Thermal runaway limit of a copper etching bath

Copper dissolving in a peroxide-sulfuric acid bath releases heat. The heat warms the bath, the warmer bath dissolves copper faster, and the faster dissolution releases more heat. A cooler removes heat in proportion to the temperature difference between bath and coolant. The question is how much heat the reaction may release before the cooler can no longer hold a steady temperature.

Let Q₀ be the heat output of the bath, in watts, when the bath is at the coolant temperature Tₐ. Let E be the molar activation energy of dissolution, R the gas constant and UA the cooling conductance in watts per kelvin. With the Arrhenius exponent expanded to first order about Tₐ, a steady state exists if and only if

    ψ = E Q₀ / (R Tₐ² UA) ≤ 1/e.    (1)

At equality the steady bath temperature is

    T = Tₐ + R Tₐ²/E.    (2)

For the unexpanded Arrhenius law, condition (1) guarantees a cool steady state. The exact point where that state disappears is derived in section 4.

1. The heat balance

The model rests on these premises:

• The bath is well mixed, with one temperature T, which is also the temperature of the copper surface.
• Reactant concentrations and exposed copper area stay constant.
• Copper dissolution is the one heat source, and its heat per mole does not depend on temperature.
• The coolant stays at Tₐ, and the heat removed is UA (T − Tₐ) with constant UA.

All temperatures are absolute. Heat released by the reaction counts as positive. Copper is taken to dissolve by

    Cu + H₂O₂ + 2 H⁺ → Cu²⁺ + 2 H₂O.

The Arrhenius law gives the heat output at bath temperature T:

    Q(T) = Q₀ exp[(E/R)(1/Tₐ − 1/T)].    (3)

The exponent can be rewritten as

    (E/R)(1/Tₐ − 1/T) = E (T − Tₐ)/(R Tₐ T).

To first order in T − Tₐ, the factor T in the denominator becomes Tₐ. This suggests the scaled temperature rise

    θ = E (T − Tₐ)/(R Tₐ²),

and the heat output becomes

    Q = Q₀ exp(θ).    (4)

One unit of θ is therefore the temperature rise that multiplies the heat output by e.

In a steady state, heat released equals heat removed:

    Q₀ exp(θ) = UA (R Tₐ²/E) θ.

Division by UA R Tₐ²/E leaves one equation with one parameter:

    θ = ψ exp(θ), with ψ = E Q₀/(R Tₐ² UA) > 0.    (5)

The parameter ψ has a direct meaning. It is the temperature rise Q₀/UA that the cooler would need if the reaction did not speed up, measured in units of R Tₐ²/E. The right side of (5) is positive, so every steady state has θ > 0 and lies above the coolant temperature.

Both derivations below start from (5).

2. First derivation: the heat curve and the cooling line

Multiply (5) by exp(−θ):

    ψ = f(θ), with f(θ) = θ exp(−θ).    (6)

A steady state exists exactly when ψ is a value that f takes for some θ > 0. The derivative is

    f′(θ) = (1 − θ) exp(−θ).

It is positive for θ < 1, zero at θ = 1 and negative for θ > 1. Thus f rises from 0 at θ = 0 to its maximum

    f(1) = 1/e,

and then falls towards 0 as θ grows. Three cases follow:

• ψ < 1/e: there are two steady states, one with θ < 1 and one with θ > 1.
• ψ = 1/e: there is one steady state, at θ = 1.
• ψ > 1/e: there is no steady state.

This proves (1). Since θ = 1 means T − Tₐ = R Tₐ²/E, it also proves (2).

The same point can be read as a tangency. Plot heat released and heat removed against T. At the limit the curve and the line meet with equal slopes:

    Q = UA (T − Tₐ) and dQ/dT = UA.

From (4), dQ/dT = Q E/(R Tₐ²). Dividing the first equation by the second gives R Tₐ²/E = T − Tₐ, in agreement with (2). At this point the bath releases e Q₀, which is e times the heat output at coolant temperature.

The time-dependent balance shows what happens away from a steady state. Let C be the constant heat capacity of the bath and its contents, and let τ = t UA/C be scaled time. Then

    C dT/dt = Q − UA (T − Tₐ)

becomes

    dθ/dτ = ψ exp(θ) − θ.    (7)

For ψ < 1/e, call the two steady states θ₋ < 1 and θ₊ > 1. The right side of (7) is positive below θ₋, negative between θ₋ and θ₊, and positive above θ₊. A bath that starts below θ₊ therefore approaches θ₋. A bath that starts above θ₊ heats up without bound in this model. The cool state θ₋ is stable, and the hot state θ₊ is the threshold for runaway.

For ψ > 1/e, the right side of (7) has its minimum where ψ exp(θ) = 1, that is, at θ = −ln ψ. The minimum value is 1 + ln ψ, so

    dθ/dτ ≥ 1 + ln ψ > 0.

The bath heats up without bound from every starting temperature. This is thermal runaway.

3. Second derivation: adding up the heat feedback

This route uses neither the maximum of f nor a tangency. It follows the feedback step by step.

Start with the bath at coolant temperature, x₀ = 0. Calculate the heat released at that temperature, find the temperature rise needed to remove it, and use that rise for the next calculation:

    xₖ₊₁ = ψ exp(xₖ).    (8)

The first steps are x₁ = ψ and x₂ = ψ exp(ψ). The index k counts calculation steps, not time.

Step A: a steady state exists when ψ ≤ 1/e.

The sequence does not decrease. Indeed x₁ = ψ > x₀, and if xₖ ≥ xₖ₋₁, then (8) gives xₖ₊₁ ≥ xₖ because the exponential increases. The sequence also stays at or below 1. If xₖ ≤ 1, then

    xₖ₊₁ ≤ ψ e ≤ 1.

A nondecreasing sequence with an upper bound converges. By continuity its limit satisfies (5), so a steady state exists.

Step B: the feedback series.

Look for a solution of (5) as a power series in ψ:

    S(ψ) = a₁ψ + a₂ψ² + a₃ψ³ + …

The Lagrange inversion theorem applies to θ = ψ φ(θ) when φ is analytic at 0 and φ(0) ≠ 0. It states that aₙ is 1/n times the coefficient of θ^(n−1) in φ(θ)ⁿ. Here φ(θ) = exp(θ), so φ(θ)ⁿ = exp(nθ), and the required coefficient is n^(n−1)/(n−1)!. Hence

    aₙ = n^(n−1)/n!.    (9)

The series begins

    S = ψ + ψ² + (3/2)ψ³ + (8/3)ψ⁴ + …

The first term is the rise without feedback. The later terms add the effect of the reaction speeding up.

The ratio of successive terms is

    aₙ₊₁ψⁿ⁺¹/(aₙψⁿ) = ψ (1 + 1/n)^(n−1),    (10)

which tends to eψ as n grows. By the ratio test, the series converges for ψ < 1/e and diverges for ψ > 1/e.

Step C: no steady state exists when ψ > 1/e.

Divergence of a series does not by itself rule out a solution, so the two must be linked. Expand each xₖ in powers of ψ. These expansions converge for every ψ and have nonnegative coefficients, because (8) builds them from exponentials and products with such coefficients.

The expansion of xₖ agrees with S up to and including ψᵏ. This is true for x₀, since S has no constant term. If it is true for xₖ, then exp(xₖ) and exp(S) agree up to ψᵏ, and multiplication by ψ carries the agreement to ψᵏ⁺¹. Let Sₖ be the sum of the first k terms of S. Since the remaining coefficients of xₖ are nonnegative,

    Sₖ ≤ xₖ.    (11)

Now suppose that a steady state θ* exists. Then x₀ = 0 < θ*. If xₖ ≤ θ*, then

    xₖ₊₁ = ψ exp(xₖ) ≤ ψ exp(θ*) = θ*.

All xₖ therefore stay at or below θ*, and by (11) so do all the sums Sₖ. A series of positive terms with bounded partial sums converges. By Step B this excludes ψ > 1/e. Steps A and C together prove (1).

Step D: the temperature at the limit.

For ψ < 1/e the series converges and satisfies (5). The argument of Step C with θ* = S gives Sₖ ≤ xₖ ≤ S, so the sequence xₖ tends to S. Step A then gives S ≤ 1.

Differentiate S = ψ exp(S) with respect to ψ:

    S′ (1 − S) = exp(S).    (12)

From (9), the sensitivity of the bath temperature to ψ is

    ψ S′ = sum over n ≥ 1 of nⁿ ψⁿ/n!.

At ψ = 1/e the terms are nⁿ e⁻ⁿ/n!. By Stirling's formula they behave as 1/√(2πn) for large n, and a sum of such terms diverges. Because all terms are positive, S′ grows without bound as ψ approaches 1/e from below. The right side of (12) stays at or below e, so 1 − S must tend to 0.

The sums Sₖ at ψ = 1/e are bounded by 1, so the series also converges there, and its sum is the limit of S from below. Hence S(1/e) = 1.

By Step C every steady state at ψ = 1/e is at least as large as S(1/e) = 1. A larger one would be θ = 1 + δ with δ > 0, and (5) would require 1 + δ = exp(δ). This is impossible because exp(δ) = 1 + δ + δ²/2 + … exceeds 1 + δ. The steady state at the limit is therefore θ = 1, which is (2).

This route adds a warning for operation. As the limit is approached from below, the steady temperature stays finite, but its response to a small change in heat output or cooling grows without bound.

4. What each route assumes

Shared premises. Both routes use the heat balance of section 1 and the expanded exponent in (4).

First route. It needs a differentiable heat curve and the sign of f′ over the whole range θ > 0. It counts all steady states. The statements about stability and runaway are derived from the time-dependent balance (7), which takes C as constant.

Second route. It needs a heat curve that increases with temperature and has a power series with nonnegative coefficients. It also uses the Lagrange inversion theorem, the ratio test and Stirling's formula. It constructs the cool steady state and needs no heat capacity, because it does not follow the bath in time.

The expanded exponent. Define ε = R Tₐ/E. The unexpanded exponent in (3) is then θ/(1 + εθ), and the balance becomes

    ψ = g(θ), with g(θ) = θ exp[−θ/(1 + εθ)].    (13)

For θ > 0 the unexpanded exponent is smaller than θ, so (4) overstates the heat output above coolant temperature. If ψ ≤ 1/e, the unexpanded heat curve starts above the cooling line at θ = 0 and is below it at θ₋. It crosses the line between these points. Condition (1) therefore guarantees a cool steady state under the full law too.

The derivative of (13) vanishes where (1 + εθ)² = θ. With s = 1 + εθ this means θ = s² and s = 1 + εs². For ε < 1/4 the smaller solution is

    s₁ = 2/[1 + √(1 − 4ε)].

There g has a local maximum, and the cool state disappears at

    ψ₁ = s₁² exp(−s₁), θ₁ = s₁².    (14)

To first order in ε these are ψ₁ = (1 + ε)/e and θ₁ = 1 + 2ε. Since s₁ lies between 1 and 2, where s² exp(−s) increases, ψ₁ exceeds 1/e.

Above ψ₁ the full equation still has a solution, because the Arrhenius heat output is bounded while the heat removed is not. That solution lies beyond the second zero of g′, at θ > s₂² with s₂ = [1 + √(1 − 4ε)]/(2ε). Below it the heat released exceeds the heat removed, so for ψ > ψ₁ a bath that starts at coolant temperature heats up to this hot solution instead of without bound.

Other heat sources. Suppose a constant power P > 0 is added to the dissolution heat, and let p = P E/(R Tₐ² UA). With the expanded exponent the balance is ψ = (θ − p) exp(−θ). The right side has its maximum at θ = 1 + p, so the limit becomes

    ψ ≤ exp(−1 − p).    (15)

Extra heat lowers the permitted dissolution heat. For a bath with further heat sources, condition (1) is necessary but no longer sufficient.

5. Numbers for a model bath

Take 25 wafers of 300 mm diameter, each with copper exposed over one full face, and coolant at 298 K. The following values are assumed parameters of a model bath:

• heat released per mole of copper: 300 kJ/mol
• dissolution rate at Tₐ: 0.002 mol/(m² s)
• activation energy E: 50 kJ/mol
• cooling conductance UA: 300 W/K

Each wafer releases 42.4 W at coolant temperature, so the lot releases Q₀ = 1060 W. The temperature unit is R Tₐ²/E = 14.8 K. Then

    ψ = 0.239, compared with 1/e = 0.368.

The lot meets condition (1). The smallest conductance that does so is

    UA = e E Q₀/(R Tₐ²) = 195 W/K.

Solving (5) gives a steady bath temperature 4.94 K above the coolant. The first five terms of the feedback series give 4.87 K. The runaway threshold θ₊ lies 33.0 K above the coolant.

The full Arrhenius law, with ε = 0.0496, changes these results as follows:

• limit of ψ: 0.388 instead of 0.368, which is 5.4 % higher
• temperature rise at the limit: 16.4 K instead of 14.8 K
• steady temperature rise of this lot: 4.90 K instead of 4.94 K
• runaway threshold of this lot: 41.4 K instead of 33.0 K above the coolant

Load size. Q₀ is proportional to the number of wafers. Condition (1) permits at most 38 wafers in this bath. Two full lots together would give ψ = 0.479, which exceeds both the expanded and the full-law limit. Under condition (1) they would need a conductance of at least 390 W/K.

In the temperature range shown, the line for one lot crosses each curve twice, at the cool steady state and at the runaway threshold, while the line for two lots passes above both maxima. The curves give the ψ required for a steady state at each temperature rise, with the expanded exponent and with the full Arrhenius law, for Tₐ = 298 K and E = 50 kJ/mol. The horizontal lines give ψ for the two loads at UA = 300 W/K.

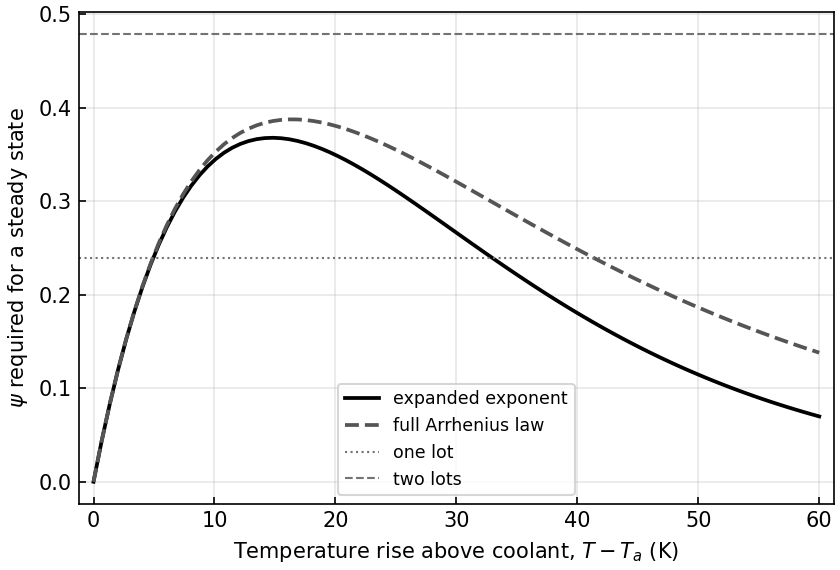

Coolant temperature. A warmer coolant also raises Q₀, because Q₀ is defined at coolant temperature. If the coolant temperature changes from Tₐ to yTₐ, the Arrhenius law changes ψ to

    ψ(y) = ψ exp[(1 − 1/y)/ε]/y².

This increases with y as long as y < 1/(2ε). For the single lot, ψ(y) reaches 1/e at a coolant temperature of 305.2 K. A coolant warming of 7.23 K therefore uses up the whole margin given by condition (1).